\section*{When phosphorus leaves faster than indium: onset and growth of metallic indium on InP}

\subsection*{The quantities and the result}

InP holds one indium atom for each phosphorus atom. When a Cl$_2$/H$_2$ plasma takes phosphorus from the crystal, each phosphorus atom that leaves sets one indium atom free. This indium needs a path of its own into the gas. In a plasma with little chlorine that path has a ceiling, and the indium that exceeds it stays behind as metal.

The phosphorus and indium fluxes below are numbers of atoms per unit of projected wafer area and time, counted positive when they leave the surface:
\begin{itemize}
\item $G_P$ is the phosphorus loss flux caused by decomposition of InP.
\item $G_{In}$ is the removal capacity: the largest flux of indium atoms that the volatile products can carry away.
\item $J_{In}$ is the indium flux that does leave, so $0\le J_{In}\le G_{In}$.
\item $n_{In}$ is the number of atoms per volume in metallic indium.
\item $\sigma$ is the number of free indium atoms per projected area, and $h=\sigma/n_{In}$ is the mean metal thickness.
\end{itemize}

The thickness $h$ is metal volume divided by projected area. It has the same value for a flat film and for droplets of equal total volume.

For a surface free of metal at $t=0$ and for constant $G_P$ and $G_{In}$, the result is
\begin{equation}
h(t)=
\begin{cases}
0, & G_P\le G_{In},\\[4pt]
\dfrac{(G_P-G_{In})\,t}{n_{In}}, & G_P>G_{In}.
\end{cases}
\label{eq:result}
\end{equation}
The onset lies at $G_P=G_{In}$. Above it the metal grows linearly in time, at a rate set by the difference of the two fluxes.

Two derivations follow. The first treats the amounts of both elements as continuous and closes their balances. The second counts single atoms that are released and removed at random, and obtains the same law for a large area.

\subsection*{Route one: balance of the two elements}

Take a column of unit projected area. Its lower end is fixed deep in the InP and its upper end lies in the gas just above the surface. Let $L(t)$ be the height of InP left in the column and $n_{InP}$ the number of In--P pairs per volume of InP. Atoms in the thin gas part of the column are left out of the count.

\textbf{Step 1: phosphorus.} All phosphorus in the column sits in the InP, so its amount is $n_{InP}L$. It falls at the rate $G_P$:
\begin{equation}
n_{InP}\frac{dL}{dt}=-G_P .
\label{eq:P}
\end{equation}

\textbf{Step 2: indium.} Indium sits either in the InP or in the free metal, so its amount is $n_{InP}L+\sigma$. It falls at the rate $J_{In}$:
\begin{equation}
n_{InP}\frac{dL}{dt}+\frac{d\sigma}{dt}=-J_{In}.
\label{eq:In}
\end{equation}

\textbf{Step 3: free indium.} Subtracting \eqref{eq:P} from \eqref{eq:In} removes the InP height:
\begin{equation}
\frac{d\sigma}{dt}=G_P-J_{In}.
\label{eq:sigma}
\end{equation}

This equation needs a rule for $J_{In}$. The rule has two parts. Removal never exceeds capacity, $J_{In}\le G_{In}$. When free metal is present, removal runs at capacity:
\begin{equation}
\sigma>0\quad\Rightarrow\quad J_{In}=G_{In}.
\label{eq:rule}
\end{equation}
The ceiling $J_{In}\le G_{In}$ holds at $\sigma=0$ as well. Steps 4 and 5 settle that case from the balance and the two parts of the rule.

\textbf{Step 4: capacity too small, $G_P>G_{In}$.} Since $J_{In}\le G_{In}$, equation \eqref{eq:sigma} gives
\begin{equation}
\frac{d\sigma}{dt}\ge G_P-G_{In}>0 .
\end{equation}
With $\sigma(0)=0$, free indium is therefore present at every $t>0$. Rule \eqref{eq:rule} then fixes $J_{In}=G_{In}$, and integration gives
\begin{equation}
\sigma(t)=\int_0^t (G_P-G_{In})\,dt'=(G_P-G_{In})\,t .
\label{eq:sigmasol}
\end{equation}
Division by $n_{In}$ yields the second line of \eqref{eq:result}.

\textbf{Step 5: capacity sufficient, $G_P\le G_{In}$.} Suppose that metal were present at some time $t_1$, so that $\sigma(t_1)>0$. Because $\sigma$ is continuous and starts from zero, there is a last time $t_0<t_1$ at which $\sigma=0$. Between $t_0$ and $t_1$ metal is present, removal runs at capacity, and
\begin{equation}
\sigma(t_1)=(G_P-G_{In})(t_1-t_0)\le 0 .
\end{equation}
This contradicts $\sigma(t_1)>0$. Hence $\sigma=0$ throughout, which is the first line of \eqref{eq:result}. Equation \eqref{eq:sigma} then gives $J_{In}=G_P$: indium leaves as fast as it is released, and the unused part of the capacity is $G_{In}-G_P$.

\subsection*{Route two: random release and removal of single atoms}

Now consider a patch of area $A$ and let $N(t)$ be the whole number of free indium atoms on it, with $N(0)=0$. Two independent Poisson streams act on the patch:
\begin{itemize}
\item Releases occur at the rate $\lambda=G_P A$. Each one raises $N$ by 1.
\item Removal opportunities occur at the rate $\mu=G_{In}A$. Each one takes away one free atom if there is one, and passes unused if $N=0$.
\end{itemize}
Angle brackets denote the mean over many repetitions, and $P_0(t)$ is the probability that $N(t)=0$. Since $N$ cannot exceed the number of releases, which has a Poisson distribution, the moments used below are finite.

\textbf{Step 1: the mean number.} The number of free atoms equals releases minus opportunities plus unused opportunities. The mean number of unused opportunities in a short time $dt'$ is $\mu P_0(t')\,dt'$. Therefore
\begin{equation}
\langle N(t)\rangle=(\lambda-\mu)\,t+\mu\,T_0(t),\qquad T_0(t)=\int_0^t P_0(t')\,dt',
\label{eq:meanN}
\end{equation}
where $T_0(t)$ is the mean time that the patch has spent without free indium.

\textbf{Step 2: the chance of becoming empty again.} Let $\lambda>\mu$, and let $r$ be the probability that a patch with one free atom ever becomes empty. The next event is a removal with probability $\mu/(\lambda+\mu)$ and a release with probability $\lambda/(\lambda+\mu)$. After a release there are two atoms. The count must then fall from 2 to 1 and later from 1 to 0, and each descent has probability $r$. Hence
\begin{equation}
r=\frac{\mu}{\lambda+\mu}+\frac{\lambda}{\lambda+\mu}\,r^2 .
\label{eq:r}
\end{equation}
The roots are $r=1$ and $r=\mu/\lambda$.

To choose between them, let $r_k$ be the probability of reaching zero from one atom within $k$ events. Then $r_0=0$. Two descents that together take at most $k$ events each take at most $k$ events, so
\begin{equation}
r_{k+1}\le\frac{\mu}{\lambda+\mu}+\frac{\lambda}{\lambda+\mu}\,r_k^2 .
\end{equation}
If $r_k\le\mu/\lambda$, the right side is at most $\mu/\lambda$, because $\mu/\lambda$ solves \eqref{eq:r}. By induction every $r_k$ obeys this bound, and so does their limit $r$. Since $\mu/\lambda<1$, it follows that $r=\mu/\lambda$.

\textbf{Step 3: the total empty time.} The patch starts with an empty period. A release ends it, and another empty period follows with probability $r$. The mean number of empty periods is
\begin{equation}
\sum_{m=0}^{\infty}r^m=\frac{1}{1-r}=\frac{\lambda}{\lambda-\mu}.
\end{equation}
Each period lasts $1/\lambda$ on average, because a release ends it. The mean empty time over an unlimited process is therefore
\begin{equation}
T_0(\infty)=\frac{1}{\lambda-\mu}.
\label{eq:T0}
\end{equation}

\textbf{Step 4: growth above the onset.} Since $0\le T_0(t)\le T_0(\infty)$, equations \eqref{eq:meanN} and \eqref{eq:T0} enclose the mean:
\begin{equation}
(\lambda-\mu)t\;\le\;\langle N(t)\rangle\;\le\;(\lambda-\mu)t+\frac{\mu}{\lambda-\mu}.
\label{eq:bounds}
\end{equation}
Let $h_A=N/(n_{In}A)$ be the thickness on the patch. Division by $n_{In}A$ gives
\begin{equation}
0\le\langle h_A\rangle-\frac{(G_P-G_{In})t}{n_{In}}\le\frac{G_{In}}{(G_P-G_{In})\,n_{In}A}.
\label{eq:bias}
\end{equation}
The right side vanishes as $A\to\infty$, so the mean tends to the second line of \eqref{eq:result}.

\textbf{Step 5: scatter between patches.} A release changes $N^2$ by $2N+1$. A successful removal changes it by $1-2N$. Averaging both with their rates gives
\begin{equation}
\frac{d\langle N^2\rangle}{dt}=\lambda+\mu(1-P_0)+2(\lambda-\mu)\langle N\rangle .
\label{eq:second}
\end{equation}
For $\lambda>\mu$, insert the upper bound of \eqref{eq:bounds}, use $1-P_0\le1$ and integrate:
\begin{equation}
\langle N^2\rangle\le(\lambda+\mu)t+(\lambda-\mu)^2t^2+2\mu t .
\end{equation}
The lower bound of \eqref{eq:bounds} gives $\langle N\rangle^2\ge(\lambda-\mu)^2t^2$. The variance of $N$ is thus at most $(\lambda+3\mu)t$, and the standard deviation of the thickness obeys
\begin{equation}
\Delta h_A\le\frac{1}{n_{In}}\sqrt{\frac{(G_P+3G_{In})\,t}{A}} .
\label{eq:scatter}
\end{equation}
It too vanishes for a large patch. A single large area then shows the mean law, with no need to average over repetitions.

\textbf{Step 6: no metal up to the onset.} For $\lambda\le\mu$ the last term of \eqref{eq:second} is zero or negative. Hence $\langle N^2\rangle\le(\lambda+\mu)t$, and
\begin{equation}
\langle h_A\rangle\le\sqrt{\langle h_A^2\rangle}\le\frac{1}{n_{In}}\sqrt{\frac{(G_P+G_{In})\,t}{A}} .
\label{eq:below}
\end{equation}
At fixed $t$ this tends to zero as $A\to\infty$. That is the first line of \eqref{eq:result}, and it includes the onset $G_P=G_{In}$ itself.

\subsection*{What each route assumes}

Both routes share these premises:
\begin{enumerate}
\item Each phosphorus atom lost by decomposition frees one indium atom, and no phosphorus is stored in the metal.
\item $G_P$ and $G_{In}$ are constant in time. In particular, they do not change as metal covers the surface.
\item Free indium leaves through the counted products alone; none arrives from elsewhere.
\item The metal has the fixed atomic density $n_{In}$, InP remains during the whole time considered, and the surface starts without metal.
\end{enumerate}

Route one adds that the amounts are continuous and that removal runs at full capacity as soon as any metal is present. Its result then holds for the column at every time, without a limit of large area.

Route two replaces these by statistical premises. Releases and removal opportunities are independent Poisson streams, and one free atom anywhere on the patch suffices for an opportunity to be used. A released atom has to wait for its opportunity, so a few free atoms can be present below the onset. Their contribution to the thickness vanishes in the limit $A\to\infty$ at fixed $t$. This route also supplies the bounds \eqref{eq:bias}, \eqref{eq:scatter} and \eqref{eq:below} for a finite patch.

\subsection*{Worked case: a chlorine-limited model}

To use \eqref{eq:result}, the capacity must be tied to the plasma. In the model considered here, phosphorus leaves without using chlorine, and while free indium is present, every chlorine atom supplied to the surface ends in an indium product. If $\Gamma_{Cl}$ is the number of chlorine atoms supplied per unit of projected area and time, and each indium atom leaves with $\nu$ of them, then
\begin{equation}
G_{In}=\frac{\Gamma_{Cl}}{\nu},\qquad
\Gamma_{Cl}^{\ast}=\nu\,G_P .
\label{eq:cl}
\end{equation}
The second expression is the chlorine supply at the onset, found by setting $G_{In}=G_P$. Metal forms below this supply.

The model uses an assumed $\nu$ of 3, an assumed phosphorus loss flux of 30 nm$^{-2}$\,s$^{-1}$, an assumed metal density $n_{In}$ of 40 nm$^{-3}$ and an assumed pair density $n_{InP}$ of 20 nm$^{-3}$. The etch time is 60 s. The onset then lies at a chlorine supply of 90 nm$^{-2}$\,s$^{-1}$. Four assumed supplies give:

\begin{center}
\begin{tabular}{ccc}
\hline
$\Gamma_{Cl}$ (nm$^{-2}$\,s$^{-1}$) & $G_{In}$ (nm$^{-2}$\,s$^{-1}$) & $h$ (nm)\\
\hline
30 & 10 & 30\\
60 & 20 & 15\\
75 & 25 & 7.50\\
150 & 50 & 0\\
\hline
\end{tabular}
\end{center}

Does a longer etch shift the chlorine supply at which metal appears, or only thicken the metal? The plot shows $h$ from \eqref{eq:result} against $\Gamma_{Cl}$ after 20 s, 40 s and 60 s, with $G_P$ held at 30 nm$^{-2}$\,s$^{-1}$, $\nu$ at 3 and $n_{In}$ at 40 nm$^{-3}$. All three lines fall linearly to zero at the same supply $\Gamma_{Cl}^{\ast}$, so the etch time changes the thickness below the onset but not the onset itself.

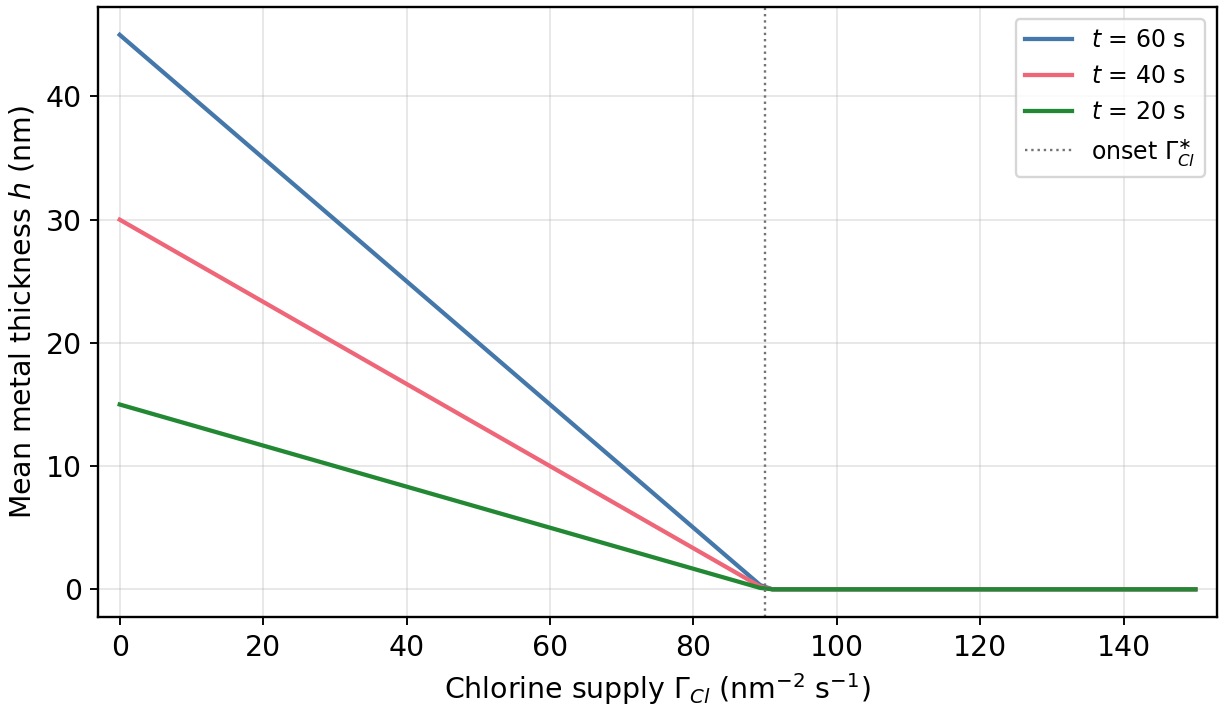

\textbf{Metal per etched depth.} Integrating \eqref{eq:P} gives the depth of decomposed InP, $d=G_Pt/n_{InP}$. Above the onset, dividing $h$ by $d$ removes the time:
\begin{equation}
\frac{h}{d}=\frac{n_{InP}}{n_{In}}\left(1-\frac{G_{In}}{G_P}\right).
\label{eq:ratio}
\end{equation}
The bracket is the fraction of released indium that stays behind. For the second row of the table, $d$ is 90 nm, the retained fraction is 0.333, and $h/d$ is 0.167.

\textbf{Droplets.} If the same metal sits in droplets that cover a fraction $f$ of the projected area, their mean height is $h/f$, since the volume is unchanged. With an assumed $f$ of 0.25, the second row gives a mean droplet height of 60 nm.

\textbf{Finite patch.} For a square patch with a side of 100 nm and the second row, the bound \eqref{eq:bias} on the excess of the mean is 5.00 × 10⁻⁶ nm, and the bound \eqref{eq:scatter} on the standard deviation is 0.0184 nm. Both are below one hundredth of $h$.

\textbf{Clearing the metal.} Let a layer of thickness $h_0$ be present when the chlorine supply is raised so that the new capacity $G_{In}'$ exceeds $G_P$, with $G_P$ unchanged. While metal remains, \eqref{eq:sigma} and \eqref{eq:rule} give
\begin{equation}
h(t)=h_0-\frac{(G_{In}'-G_P)\,t}{n_{In}},\qquad
t_c=\frac{n_{In}h_0}{G_{In}'-G_P},
\label{eq:clear}
\end{equation}
where $t$ now starts at the change and $t_c$ is the time at which the metal is gone. From then on, Step 5 of route one keeps $h=0$. Starting from the second row and changing to the supply of the fourth, the clearing time is 30 s. During it the phosphorus loss continues, so a further 45 nm of InP is decomposed. The capacity in excess of $G_P$, rather than the whole capacity, sets the clearing time.